# Counting quadrature points from a two-electron density

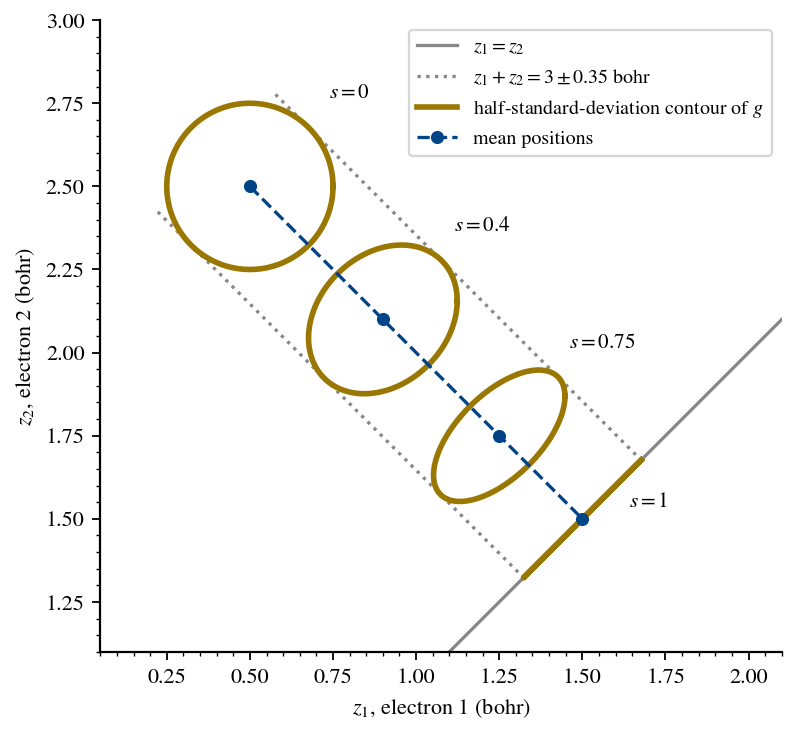

## Exercise

The repulsion energy between two electron clouds requires an integral over $1/r_{12}$, where $r_{12}$ is the distance between the electrons. Here each cloud is the product of a $p_z$ and an $s$ Gaussian orbital, and all four orbital centres lie on the $z$ axis. The $p_z$ orbital of electron 1 sits at $z=0$, that of electron 2 at $z=2$ bohr. The exponents and the positions of the $s$ orbitals are withheld.

A standard step writes $1/r_{12}$ as a sum of Gaussians $e^{-u^2r_{12}^2}$ over all $u$ from 0 to infinity. Each $u$ corresponds to a coupling strength $s$, which runs from 0 (no coupling) to 1 (the electrons coincide). At fixed $s$, the Gaussian factors combine into a normalised density $g(z_1,z_2)$, drawn here from its closed formula for four values of $s$. It is a mathematical weight, not the distribution of electrons in a molecule.

The contours are read as follows: if a combination such as $z_1+z_2$ covers the range $c\pm h$ on a contour, its standard deviation in $g$ is $2h$.

The $p_z$ orbitals contribute the factors $z_1$ and $z_2-2$ (in bohr), so the integral becomes

$$V\int_0^1 M(t^2)\,e^{-Xt^2}\,dt,\qquad M(s)=\langle z_1(z_2-2)\rangle_g ,$$

with constants $V$ and $X$ and with $s=t^2$. A Gauss rule with $N$ points, built for this exponential, is exact when $M$ is a polynomial in $s$ of degree at most $2N-1$.

1. Use the blue points to find the mean positions as functions of $s$.
2. Use the dotted lines to find the variance of $z_1+z_2$ at each $s$.
3. Use the places where the blue dashed line cuts the contours to find the covariance of $z_1$ and $z_2$ as a function of $s$.
4. Construct $M(s)$. How many quadrature points make the integral exact?
5. Suppose the two clouds had the same centre, with the exponents unchanged. How many points would then be needed?

## Solution

**1. The centres.** From the first blue point to the last, $z_1$ rises by 1 bohr and $z_2$ falls by 1 bohr. A straight-line rule through these ends is

$$\bar z_1=0.5+s,\qquad \bar z_2=2.5-s .$$

Insert $s=0.4$ and $s=0.75$ and compare with the two middle points: they fit. The linearity is exact for coupled Gaussians of this kind.

The electrons approach each other in $g$ although they repel. This is no contradiction: $1/r_{12}$ is largest for close pairs, and strong coupling selects the part of the integral in which they are close.

**2. The long direction.** All four contours touch the same two dotted lines. The sum $z_1+z_2$ therefore has a half-range of 0.35 bohr throughout, a standard deviation of 0.70 bohr and a variance of $0.49$, or about $0.5$ bohr². The circle at $s=0$ shows why: in a round Gaussian, the sum and the difference vary independently. Coupling multiplies this density by a factor that depends only on the difference, so the spread of the sum stays as it was.

**3. The short direction.** The blue dashed line runs along the direction in which $z_1-z_2$ changes, and this is the short axis of the ellipses. Its cuts through a contour therefore give the full range of the difference.

At $s=0.75$ the cuts lie near $(1.16,\,1.84)$ and $(1.34,\,1.66)$. The separation $z_2-z_1$ runs from 0.68 to 0.32 bohr, a half-range of 0.18. Its standard deviation is 0.36 bohr and its variance about 0.13 bohr².

The covariance follows from the two variances:

$$\mathrm{Cov}(z_1,z_2)=\tfrac14\big[\mathrm{Var}(z_1+z_2)-\mathrm{Var}(z_1-z_2)\big]\approx\tfrac14(0.5-0.13)\approx0.09\ \text{bohr}^2 .$$

The ends need no such measurement. The contour at $s=0$ has the same width in both directions, so the covariance is zero. At $s=1$ the contour has no width across the grey line, which leaves $0.5/4=0.125$ bohr². The straight line between these ends is $s/8$. It gives 0.094 at $s=0.75$, in agreement with the reading, and it too is exact.

**4. The polynomial.** The average of a product is the product of the averages plus the covariance:

$$M(s)=(0.5+s)(0.5-s)+\frac s8=\frac14+\frac s8-s^2\quad(\text{bohr}^2).$$

The degree is 2. One point is exact only up to degree 1, while two points reach degree 3, so **two points** are needed. The full calculation shows what is at stake: one point gives 0.178 bohr⁷ for these unnormalised orbitals, where the exact value is 0.160 bohr⁷.

Each part of the drawing has supplied its own term. The moving centres produce $-s^2$, because each of the two factors brings one power of $s$. The changing shape produces only $s/8$, because a covariance uses up both factors for a single power.

**5. A common centre.** The blue points would now collapse onto one spot, while the contours would keep their shapes, which depend on the exponents alone. The product of the means becomes a constant, and only $s/8$ still varies. $M$ has degree 1, and **one point** is exact.

The electrons are as strongly coupled as before, and the orbitals carry the same angular momentum. The second point was needed because the centres of $g$ move with $s$.